# Potential fluctuations from random interface charges imaged in a metal

Charged defects near a metal–semiconductor interface shift the mean potential in the semiconductor. Because they sit at random positions, they also make the potential vary from point to point along the contact. Both effects follow from a single defect and its image charge. We solve that model in closed form, add up independent copies of it, and compare the sum with the general result for an infinite random sheet.

## Premises and conventions

SI units are used, and $e$ is the positive elementary charge. The results hold under the following premises.

- The metal fills $z<0$ and is a perfect conductor at zero potential.
- The semiconductor fills $z>0$, has a uniform permittivity $\varepsilon$ up to the metal, and contains no mobile carriers.
- Each defect is a point charge $q$ in the plane $z=d$. Its charge does not respond to the local potential.
- The lateral positions of the defects are independent and uniformly distributed, with mean areal density $N$.
- The potential $\phi$ is evaluated at a depth $z>d$, measured from the metal surface.

Angle brackets denote an average over defect arrangements. The variance is $\sigma^2=\langle\phi^2\rangle-\langle\phi\rangle^2$, and $\sigma$ is the root-mean-square (rms) fluctuation. An electron has potential energy $-e\phi$, so the band edges fluctuate with rms value $e\sigma$.

Poisson's equation is linear. A fixed, laterally uniform space charge, such as a depletion layer treated as a continuum, therefore adds to the mean potential and leaves $\sigma$ unchanged. We omit it, so that $\phi$ is the potential of the defects and of the charge they induce on the metal.

## The smallest model: one defect in a disc

Place one defect at random in a disc of radius $R$ and area $A=\pi R^2$ in the plane $z=d$. The metal surface remains infinite, and the observation point lies on the axis of the disc.

A charge $-q$ at the mirror position $z=-d$ makes the potential vanish on the metal. By the uniqueness theorem, this pair gives the potential in the semiconductor. Write $a=z-d$ and $b=z+d$ for the vertical distances from the observation point to the defect and to its image. A defect at lateral distance $\rho$ from the axis then contributes

$$
v(\rho)=\frac{q}{4\pi\varepsilon}\left[\frac{1}{\sqrt{\rho^2+a^2}}-\frac{1}{\sqrt{\rho^2+b^2}}\right]. \tag{1}
$$

The model has one random variable, $\rho$. The defect falls in a ring of width $\mathrm{d}\rho$ with probability $2\pi\rho\,\mathrm{d}\rho/A$, so

$$
\langle v\rangle=\frac{I_1}{A},\qquad \langle v^2\rangle=\frac{I_2}{A},\qquad I_n=\int_0^R v^n\,2\pi\rho\,\mathrm{d}\rho .
$$

Substitute $u=\rho^2$, so that $2\pi\rho\,\mathrm{d}\rho=\pi\,\mathrm{d}u$, and define $p_a=\sqrt{u+a^2}$ and $p_b=\sqrt{u+b^2}$. Both integrands are then derivatives of elementary functions:

$$
\frac{1}{p_a}-\frac{1}{p_b}=2\frac{\mathrm{d}}{\mathrm{d}u}(p_a-p_b),\qquad
\left(\frac{1}{p_a}-\frac{1}{p_b}\right)^2=-2\frac{\mathrm{d}}{\mathrm{d}u}\ln\frac{(p_a+p_b)^2}{4p_ap_b}.
$$

At the centre of the disc, $p_a+p_b=2z$ and $p_ap_b=z^2-d^2$. At the rim, $p_a$ and $p_b$ take the values $P=\sqrt{R^2+a^2}$ and $Q=\sqrt{R^2+b^2}$, which satisfy $Q-P=4zd/(P+Q)$. Inserting these limits gives

$$
I_1=\frac{qd}{\varepsilon}\left(1-\frac{2z}{P+Q}\right), \tag{2}
$$

$$
I_2=\frac{q^2}{8\pi\varepsilon^2}\left[\ln\frac{z^2}{z^2-d^2}-\ln\frac{(P+Q)^2}{4PQ}\right]. \tag{3}
$$

The variance of the one-defect model is

$$
\operatorname{Var}v=\frac{I_2}{A}-\frac{I_1^2}{A^2}. \tag{4}
$$

The first logarithm in Eq. (3) is independent of the disc. The second is a rim term, which can be written as $-\ln[1-(Q-P)^2/(Q+P)^2]$ and tends to $z^2d^2/R^4$ for $R\gg z$. As the disc grows, the rim term vanishes and $I_1$ approaches the finite value $qd/\varepsilon$. Hence

$$
\lim_{R\to\infty}A\operatorname{Var}v=\frac{q^2}{8\pi\varepsilon^2}\ln\frac{z^2}{z^2-d^2}. \tag{5}
$$

The image makes this limit finite. Far from the axis the two terms in Eq. (1) cancel at leading order, leaving $v\approx qzd/(2\pi\varepsilon\rho^3)$. With the image term removed, the same integration would give $I_2=[q^2/(16\pi\varepsilon^2)]\ln(1+R^2/a^2)$, which grows without bound with the size of the disc.

## Adding independent defects

Now put $M$ defects in the disc, each placed independently. Their potentials add, and so do their means and variances. For a **fixed count** $M=NA$, Eq. (4) gives

$$
\langle\phi\rangle=NI_1,\qquad \sigma_{\mathrm{fix}}^2=M\operatorname{Var}v=NI_2-\frac{\langle\phi\rangle^2}{M}. \tag{6}
$$

A disc cut out of an infinite uncorrelated sheet contains a **Poisson count** instead, whose mean and variance both equal $NA$. The mean potential is still $NI_1$. The law of total variance adds the fluctuation of the count to the fluctuation of the positions:

$$
\sigma_{\mathrm{P}}^2=NA\operatorname{Var}v+NA\,\langle v\rangle^2=NI_2. \tag{7}
$$

The term subtracted in Eq. (6) is thus the count fluctuation that a fixed $M$ suppresses. It vanishes when the disc grows at constant $N$. Both ways of counting then tend to the same variance, which is $N$ times the one-defect limit in Eq. (5).

## The general statement for an infinite sheet

The infinite sheet can be solved without a disc and without image charges. Take one lateral Fourier component of the sheet charge density, $\eta\cos kx$, with wavenumber $k>0$. The solution of Laplace's equation that vanishes on the metal, decays at large depth and is continuous at the sheet is

$$
\phi=B\cos kx\times
\begin{cases}
\sinh(kz)\exp(-kd), & z<d,\\
\sinh(kd)\exp(-kz), & z>d.
\end{cases}
$$

The slope $\partial\phi/\partial z$ jumps by $-Bk\cos kx$ across the sheet. Gauss's law requires a jump of $-(\eta/\varepsilon)\cos kx$, so $B=\eta/(\varepsilon k)$. Beyond the sheet, the potential per unit charge density is therefore

$$
G(k)=\frac{\sinh(kd)\exp(-kz)}{\varepsilon k}. \tag{8}
$$

The uniform part of the charge density is $qN$, and $G\to d/\varepsilon$ as $k\to0$. The mean potential at every depth $z>d$ is then

$$
\bar V=\frac{qNd}{\varepsilon}, \tag{9}
$$

which equals the large-disc limit of $NI_1$.

For uncorrelated point charges, the covariance of the charge density is $q^2N$ times a two-dimensional delta function. Its power spectrum is flat and equal to $q^2N$. Summing the variance over all lateral modes gives

$$
\sigma^2=q^2N\int_0^\infty G(k)^2\,\frac{k\,\mathrm{d}k}{2\pi}
=\frac{q^2N}{8\pi\varepsilon^2}\int_0^\infty\frac{\exp(-2ka)+\exp(-2kb)-2\exp(-2kz)}{k}\,\mathrm{d}k .
$$

Frullani's formula states that $\int_0^\infty[\exp(-\alpha k)-\exp(-\beta k)]\,\mathrm{d}k/k=\ln(\beta/\alpha)$ for positive $\alpha$ and $\beta$. Applied twice, it turns the last integral into $\ln(z/a)+\ln(z/b)$. The result is

$$
\boxed{\sigma^2=\frac{q^2N}{8\pi\varepsilon^2}\ln\frac{z^2}{z^2-d^2}},\qquad z>d. \tag{10}
$$

This is $N$ times Eq. (5). One defect and its image thus supply the whole depth dependence and the prefactor, and the density enters as a multiplier. The variance diverges logarithmically as $z\to d$, where the observation point can come arbitrarily close to a point charge.

### The limit of large depth

Define the voltage scale $V_0=(|q|/\varepsilon)\sqrt{N/(8\pi)}$ and let $w=d^2/z^2$. Equation (10) becomes $\sigma^2=-V_0^2\ln(1-w)$. Since $-\ln(1-w)$ is the integral of $1/(1-t)$ from $0$ to $w$, it lies between $w$ and $w/(1-w)$. Therefore

$$
V_0\frac{d}{z}<\sigma<V_0\frac{d}{\sqrt{z^2-d^2}}.
$$

The ratio of the two bounds tends to one for $z\gg d$, which gives

$$
\sigma\approx\sigma_{\mathrm{far}}=\frac{|q|\,d}{\varepsilon z}\sqrt{\frac{N}{8\pi}}. \tag{11}
$$

Each Fourier component in Eq. (8) decays exponentially with depth, yet the rms value falls as $1/z$. The reason is that components with $k$ below about $1/z$ survive to depth $z$. They occupy an area of order $1/z^2$ in the wavevector plane, and with a flat spectrum the variance is proportional to that area.

## Numbers for a model Au–GaAs contact

Treat the gold as the perfect conductor and the GaAs as the uniform dielectric. The compiled static dielectric constant of GaAs is 12.87 (Rakita 2019), and $\varepsilon$ is this value times $\varepsilon_0$. Take defects with $q=+e$ at a density of 10¹³ cm⁻², and an assumed distance from the metal of $d$ = 0.5 nm. The numbers below rest on that assumed distance and describe the model contact.

The mean step is $\bar V$ = 70.3 mV, and the fluctuation scale is $V_0$ = 88.7 mV.

### The disc compared with the infinite sheet

The table evaluates Eqs. (2), (3), (6) and (7) at a depth of 2 nm. Each radius is chosen to keep the density equal to $N$. The fixed-count entry in the first row is the one-defect model itself, and the last row comes from Eqs. (9) and (10).

| Count $NA$ | $R$ (nm) | $\langle\phi\rangle$ (mV) | $\sigma_{\mathrm{fix}}$ (mV) | $\sigma_{\mathrm{P}}$ (mV) |
|---|---|---|---|---|
| 1 | 1.78 | 18.2 | 5.05 | 18.93 |
| 10 | 5.64 | 46.9 | 16.79 | 22.40 |
| 100 | 17.8 | 62.5 | 21.65 | 22.53 |
| 1000 | 56.4 | 67.8 | 22.43 | 22.53 |
| Infinite sheet | $\infty$ | 70.3 | 22.53 | 22.53 |

The three quantities converge at different rates. For $R\gg z$, the Poisson variance falls short of Eq. (10) by $V_0^2z^2d^2/R^4$. The fixed-count variance falls short by $\bar V^2/M$ at leading order, which decreases as $1/R^2$. The mean falls short by the fraction $z/R$.

A disc holding 10 defects on average already gives 99.4 percent of the full rms value, but 66.7 percent of the mean. The fluctuation is therefore set by nearby defects, while the mean collects contributions from much farther away. Fixing the count in the same disc lowers the rms value to 74.5 percent of the infinite-sheet result.

### Dependence on depth

The ratio of fluctuation to mean can be written as a counting error. Equations (9) and (10) give

$$
\frac{\sigma}{|\bar V|}=\frac{1}{\sqrt{NA_{\mathrm{eff}}}},\qquad
A_{\mathrm{eff}}=\frac{8\pi d^2}{\ln[z^2/(z^2-d^2)]}. \tag{12}
$$

The potential thus has the same mean and variance as the voltage on an ideal parallel-plate capacitor of gap $d$ and area $A_{\mathrm{eff}}$ that holds a Poisson count of charges with mean $NA_{\mathrm{eff}}$. For $z\gg d$ the area tends to $8\pi z^2$, and the relative fluctuation becomes independent of $q$, $d$ and $\varepsilon$.

| $z$ (nm) | $\sigma$, Eq. (10) (mV) | $\sigma_{\mathrm{far}}$, Eq. (11) (mV) | $NA_{\mathrm{eff}}$ | $\sigma/\bar V$ |
|---|---|---|---|---|
| 1 | 47.57 | 44.34 | 2.18 | 0.677 |
| 2 | 22.53 | 22.17 | 9.74 | 0.320 |
| 5 | 8.89 | 8.87 | 62.5 | 0.126 |
| 10 | 4.44 | 4.43 | 251 | 0.0631 |

The full result exceeds the large-depth form by 7.3 percent at 1 nm and by 0.25 percent at 5 nm.

## Consequences for the contact

**Depth of the fluctuating layer.** The rms value decreases monotonically with depth. Setting Eq. (10) equal to the square of the thermal voltage $V_T=k_BT/e$ and solving for the depth gives

$$
z_T=\frac{d}{\sqrt{1-\exp(-V_T^2/V_0^2)}}. \tag{13}
$$

At 300 K the thermal voltage is 25.9 mV, and the model contact has $z_T$ = 1.75 nm. Between the defect plane and this depth, the rms fluctuation of the band edges exceeds $k_BT$.

The depth $z$ runs along the logarithmic horizontal axis of the figure, which shows $\sigma$ and its two bounds for the model contact with $N$ = 10¹³ cm⁻² and $d$ = 0.5 nm. Close to the defect plane $\sigma$ rises well above the lower bound $\sigma_{\mathrm{far}}$, while at large depth all three curves merge into one line that falls as $1/z$. The full result crosses the thermal voltage of 25.9 mV at $z_T$ = 1.75 nm, where the large-depth form is already close to it.

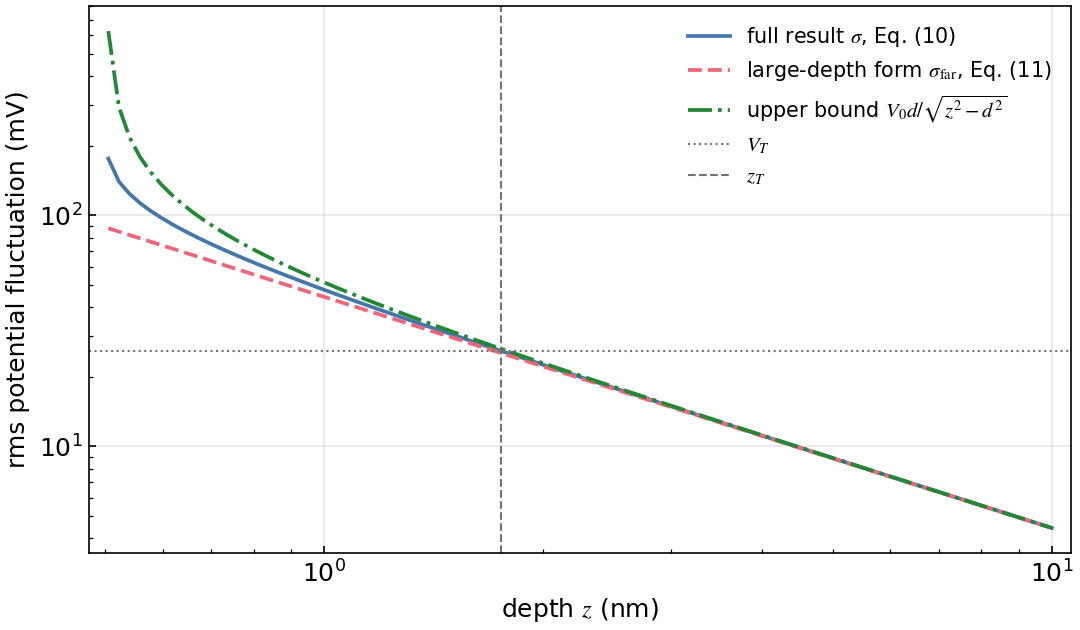

**Equal mean steps can carry different fluctuations.** With all other charges held fixed, positive defects lower the mean conduction-band edge beyond the sheet by $e\bar V$ relative to the metal Fermi level. This shift depends on the product $Nd$, whereas Eq. (11) depends on $d\sqrt N$. Eliminating $N$ gives

$$
\sigma_{\mathrm{far}}=\frac{1}{z}\sqrt{\frac{qd\,\bar V}{8\pi\varepsilon}}. \tag{14}
$$

Doubling the density and halving the distance preserves the mean step and divides $\sigma_{\mathrm{far}}$ by $\sqrt2$. In the model contact, Eq. (10) shows that this change reduces the rms value at 5 nm from 8.89 mV to 6.28 mV.

**Compensation cancels the mean and leaves the variance.** Let two independent populations with charges $+e$ and $-e$ lie in the same plane, with densities $N_+$ and $N_-$. Their means add with opposite signs, giving $\bar V=ed(N_+-N_-)/\varepsilon$. Their variances add with the same sign, so Eq. (10) holds with $N=N_++N_-$. If the model contact's 10¹³ cm⁻² defects are split equally between the two signs, the mean step is zero and the rms fluctuation at 2 nm is still 22.5 mV.